# One-half rule for the vibrational step in a one-level junction

The step that a vibration puts into the conductance has two parts: a gain, because an inelastic channel opens, and a loss, because the elastic channel is disturbed. I want both parts from one calculation, and the transmission at which they cancel.

## 1. Premises and conventions

I take one spin-degenerate level of energy $\varepsilon_0$ between leads L and R, coupled to one vibration of energy $\Omega=\hbar\omega$:

$$H=\varepsilon_0\sum_\sigma d_\sigma^\dagger d_\sigma+\Omega\, b^\dagger b+M(b+b^\dagger)\sum_\sigma d_\sigma^\dagger d_\sigma+H_{\rm leads}+H_{\rm hyb}.$$

The premises are:

1. The electrons interact with the vibration and not with each other.
2. The leads have wide bands. They give the level energy-independent widths $\Gamma_L$ and $\Gamma_R$, with sum $W=\Gamma_L+\Gamma_R$.
3. The leads are at zero temperature, and the vibration is held in its ground state.
4. $M$ is small, and I keep order $M^2$.
5. $\Omega$ and $eV$ are small compared with $W$. I keep the threshold terms at leading order in $\Omega/W$.

Conventions: $e>0$, $V>0$, $\mu_L-\mu_R=eV$, and the current $I$ is $e$ times the electron flow from L to R. The conductance quantum is $G_0=2e^2/h$. With $\delta=E_F-\varepsilon_0$, the uncoupled retarded Green's function at the Fermi energy is

$$G=\frac{1}{\delta+iW/2},\qquad g=|G|^2=\frac{1}{\delta^2+W^2/4}.$$

As a function of $\delta$, $g$ is a Lorentzian with full width at half maximum $W$. The elastic transmission without the vibration is $\tau=\Gamma_L\Gamma_R\,g$.

By "step" I mean the jump of $dI/dV$ at $eV=\Omega$: its value just above the threshold minus its value just below, in the limit where the two voltages meet.

## 2. The current needs the spectral function alone

For each spin I write $G^<=i\,n(E)$ and $G^>=-i\,p(E)$. Here $n$ is the occupied and $p$ the empty part of the spectral function $A=n+p$. The Meir–Wingreen formula gives the current from each lead into the level:

$$I_\alpha=\frac{2e}{h}\int dE\,\Gamma_\alpha\,[f_\alpha A-n],\qquad \alpha=L,R.$$

In the steady state the charge on the level is constant, so $I_L=-I_R=I$. Then I may also write $I=(\Gamma_R I_L-\Gamma_L I_R)/W$. In this combination $n$ drops out:

$$I=\frac{2e}{h}\,\frac{\Gamma_L\Gamma_R}{W}\int dE\,(f_L-f_R)\,A(E).\tag{1}$$

At zero temperature the integral runs over the window $\mu_R<E<\mu_L$. As a check, without the vibration $A=gW$, and (1) gives $dI/dV=G_0\tau$.

## 3. Self-energy at order $M^2$

Two diagrams contain a single vibrational line.

The Hartree diagram is a static level shift $-(2M^2/\Omega)\sum_\sigma\langle n_\sigma\rangle$. At this order the occupation is that of the uncoupled junction, which varies smoothly with $V$. The diagram therefore gives no step. I include its zero-bias value in $\varepsilon_0$.

The Fock diagram carries the threshold. In the ground state, $x=b+b^\dagger$ has the correlations

$$\langle x(t)x(0)\rangle=e^{-i\omega t},\qquad \langle x(0)x(t)\rangle=e^{+i\omega t}.$$

Multiplying $G^>(t)$ by the first and $G^<(t)$ by the second shifts their energy arguments:

$$\Sigma^>(E)=M^2G^>(E-\Omega),\qquad \Sigma^<(E)=M^2G^<(E+\Omega).$$

I define $\Lambda=-2\,{\rm Im}\,\Sigma^r$, which equals $i(\Sigma^>-\Sigma^<)$. Hence

$$\Lambda(E)=M^2\,[\,p(E-\Omega)+n(E+\Omega)\,].\tag{2}$$

The first term lets an electron at $E$ emit a quantum and drop into an empty state. The second is the corresponding process for a hole. To order $M^2$ I insert the uncoupled functions, with $g$ at its Fermi-energy value:

$$n=g\,(\Gamma_Lf_L+\Gamma_Rf_R),\qquad p=g\,[\Gamma_L(1-f_L)+\Gamma_R(1-f_R)].$$

## 4. How much scattering the window contains

I integrate $\Lambda$ over $\mu_R<E<\mu_L$, term by term.

- $1-f_L(E-\Omega)$ vanishes, since $E-\Omega<\mu_L$.
- $1-f_R(E-\Omega)$ equals 1 for $E>\mu_R+\Omega$. Inside the window this is an interval of length $eV-\Omega$ if $eV>\Omega$, and is empty otherwise.
- $f_L(E+\Omega)$ equals 1 for $E<\mu_L-\Omega$, which again leaves a length $eV-\Omega$, or nothing.
- $f_R(E+\Omega)$ vanishes, since $E+\Omega>\mu_R$.

The second term has weight $\Gamma_R$ and the third $\Gamma_L$, so

$$\int_{\mu_R}^{\mu_L}\Lambda\,dE=M^2gW\,(eV-\Omega)\,\theta(eV-\Omega).\tag{3}$$

The slope of (3) with respect to $eV$ jumps by $M^2gW$ at the threshold.

## 5. The step

The Dyson equation gives the first-order change $\delta G^r=G^2\Sigma^r$. The spectral function changes by

$$\delta A=-2\,{\rm Im}(G^2\Sigma^r)={\rm Re}(G^2)\,\Lambda-2\,{\rm Im}(G^2)\,{\rm Re}\,\Sigma^r.\tag{4}$$

From $G=g\,(\delta-iW/2)$ I get

$$G^2=g^2\left(\delta^2-\frac{W^2}{4}-i\,\delta W\right).$$

Since $\delta^2=1/g-W^2/4$, the real part is

$${\rm Re}(G^2)=g\left(1-\frac{W^2g}{2}\right).$$

I put the first term of (4) into (1), use (3), and differentiate with respect to $V$. The jump is

$$\boxed{\frac{\Delta G}{G_0}=M^2\,\Gamma_L\Gamma_R\,g^2\left(1-\frac{W^2g}{2}\right)}\tag{5}$$

This is the full step if the second term of (4) does not jump, which I check next.

## 6. The real part gives a logarithm and no jump

The real part of $\Sigma^r$ follows from $\Lambda$ by the Kramers–Kronig relation

$${\rm Re}\,\Sigma^r(E)=\frac{1}{2\pi}\,{\rm P}\!\!\int dE'\,\frac{\Lambda(E')}{E-E'}.$$

I keep $g$ constant up to a symmetric cutoff far from the window. The difference between the Lorentzian and this constant vanishes linearly at $E_F$, so at the edges it contributes terms with a further factor of order $\Omega/W$, dropped by premise 5. Each lead supplies two sharp edges to $\Lambda$, at $\mu_\alpha\pm\Omega$. Integrating $1/(E-E')$ up to these edges gives

$${\rm Re}\,\Sigma^r(E)=\frac{M^2g}{2\pi}\sum_{\alpha=L,R}\Gamma_\alpha\ln\left|\frac{E-\mu_\alpha-\Omega}{E-\mu_\alpha+\Omega}\right|,$$

where the cutoff terms vanish as the cutoff goes to infinity.

Now I integrate over the window. For R, I set $E=\mu_R+x$. For L, I set $E=\mu_L-x$, which inverts the argument of the logarithm and so reverses its sign. Together,

$$\int_{\mu_R}^{\mu_L}{\rm Re}\,\Sigma^r\,dE=\frac{M^2g}{2\pi}(\Gamma_R-\Gamma_L)\int_0^{eV}\ln\left|\frac{x-\Omega}{x+\Omega}\right|dx.$$

With $-2\,{\rm Im}(G^2)=2\,\delta W g^2$, the contribution to the conductance is

$$\frac{\delta G_{\log}}{G_0}=\frac{M^2\,\Gamma_L\Gamma_R\,g^3\,\delta\,(\Gamma_R-\Gamma_L)}{\pi}\,\ln\left|\frac{eV-\Omega}{eV+\Omega}\right|.\tag{6}$$

At $eV=\Omega\pm\eta$ the two values of the logarithm differ by $\ln[(2\Omega-\eta)/(2\Omega+\eta)]$, which goes to zero with $\eta$. So (6) is a logarithmic singularity without a jump, and (5) is the full step. For $\Gamma_L=\Gamma_R$ the singularity vanishes as well.

## 7. Gain and loss separately

To see the cancellation, I use an identity for the full Green's function $\mathcal G$, whose inverse has the imaginary part $(W+\Lambda)/2$:

$$A=-2\,{\rm Im}\,\mathcal G=|\mathcal G|^2\,(W+\Lambda).$$

In (1), the part with $W$ is the elastic current, with transmission $\Gamma_L\Gamma_R|\mathcal G|^2$. The part with $\Lambda$ is the inelastic current.

**Inelastic gain.** At order $M^2$ I set $|\mathcal G|^2=g$ next to $\Lambda$. With (3) the step is

$$\frac{\Delta G_{\rm inel}}{G_0}=\frac{\Gamma_L\Gamma_R}{W}\,g\,M^2gW=M^2\,\Gamma_L\Gamma_R\,g^2>0.$$

This agrees with direct counting. An electron from L enters with weight $\Gamma_Lg$, emits with weight $M^2$, and leaves into R with weight $g\Gamma_R$. The available energy interval has length $eV-\Omega$.

**Elastic loss.** Scattering also broadens the level:

$$|\mathcal G|^2=\frac{1}{\delta^2+(W+\Lambda)^2/4}\simeq g-\frac{g^2W\Lambda}{2}.$$

Here I have left out ${\rm Re}\,\Sigma^r$, which gives no jump by Section 6. Again with (3),

$$\frac{\Delta G_{\rm el}}{G_0}=-\Gamma_L\Gamma_R\,\frac{g^2W}{2}\,M^2gW=-M^2\,\Gamma_L\Gamma_R\,g^2\,\frac{W^2g}{2}<0.$$

The sum of gain and loss is (5). The loss carries one more factor $g$ than the gain, so it wins when the level is close enough to resonance.

## 8. The one-half rule

For equal widths, $\Gamma_L=\Gamma_R=\Gamma$, I have $W=2\Gamma$ and $\tau=\Gamma^2g$. Then $W^2g/2=2\tau$, and (5) becomes

$$\boxed{\frac{\Delta G}{G_0}=\left(\frac{M}{\Gamma}\right)^2\tau^2\,(1-2\tau)}\tag{7}$$

The elastic loss is $2\tau$ times the inelastic gain. They cancel at $\tau=1/2$. The conductance steps up for $0<\tau<1/2$ and down for $\tau>1/2$. At $\tau=1$ the loss is twice the gain.

The cancellation of gain and loss in (7) is plotted here for equal widths, with the inelastic gain and the magnitude of the elastic loss, both in units of $G_0(M/\Gamma)^2$, against the transmission. The curves cross at $\tau=1/2$: the gain is the larger part below this value, and the loss above it.

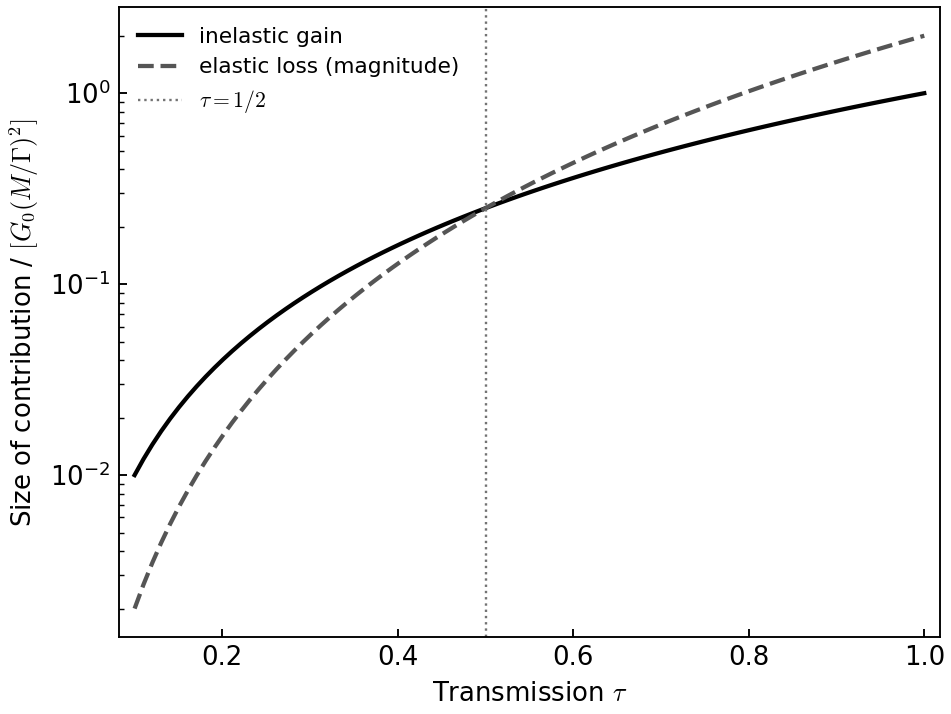

## 9. Unequal widths and a weakly coupled tip

For unequal widths the largest transmission, reached at $\delta=0$, is $\tau_{\max}=4\Gamma_L\Gamma_R/W^2$. Thus $W^2g/2=2\tau/\tau_{\max}$, and (5) reads

$$\frac{\Delta G}{G_0}=\frac{M^2}{\Gamma_L\Gamma_R}\,\tau^2\left(1-\frac{2\tau}{\tau_{\max}}\right).\tag{8}$$

The sign changes at half the largest transmission that the contacts allow. In terms of the level position, the step is negative when $W^2g>2$, that is, when

$$|\delta|<\frac{W}{2}.\tag{9}$$

The level must lie within half the resonance full width of the Fermi energy. This condition holds for any ratio of the widths.

For a weakly coupled tip, $\Gamma_L\ll\Gamma_R$, I have $W\simeq\Gamma_R$ and $\tau_{\max}\simeq4\Gamma_L/\Gamma_R\ll1$. The transmission then lies far below $1/2$ at every level position, yet the step is negative whenever (9) is met. A small transmission by itself does not fix the sign. For such a tip the singularity (6) accompanies the step unless $\delta=0$.

## 10. Illustration: a hydrogen bridge between platinum contacts

I model an H$_2$ bridge between Pt contacts as one level with equal widths. All four parameters are assumed: $\Gamma=$ 1 eV for each contact, a level offset $\delta=$ 0.2 eV, a vibrational energy $\Omega=$ 60 meV and a coupling $M=$ 0.05 eV. The results belong to this model.

The full resonance width is $W=2\Gamma=$ 2.0 eV. Both $\Omega/W$ and $M/\Gamma$ are below one tenth, in line with premises 4 and 5.

The transmission is

$$\tau=\frac{\Gamma^2}{\delta^2+\Gamma^2},$$

which gives 0.962. This is above $1/2$, so the conductance must step down at $eV=\Omega$. The contributions, in percent of $G_0$, are:

| Contribution | Formula | Percent of $G_0$ |
|---|---|---|
| Inelastic gain | $(M/\Gamma)^2\tau^2$ | 0.231 |
| Elastic loss | $-2(M/\Gamma)^2\tau^3$ | −0.444 |
| Net step | $(M/\Gamma)^2\tau^2(1-2\tau)$ | −0.213 |

Relative to the elastic conductance $G_0\tau$, the step is −0.222 percent. With the widths held fixed, the step would vanish at $|\delta|=\Gamma=$ 1 eV, where $\tau=1/2$, and would be positive for a level farther from the Fermi energy.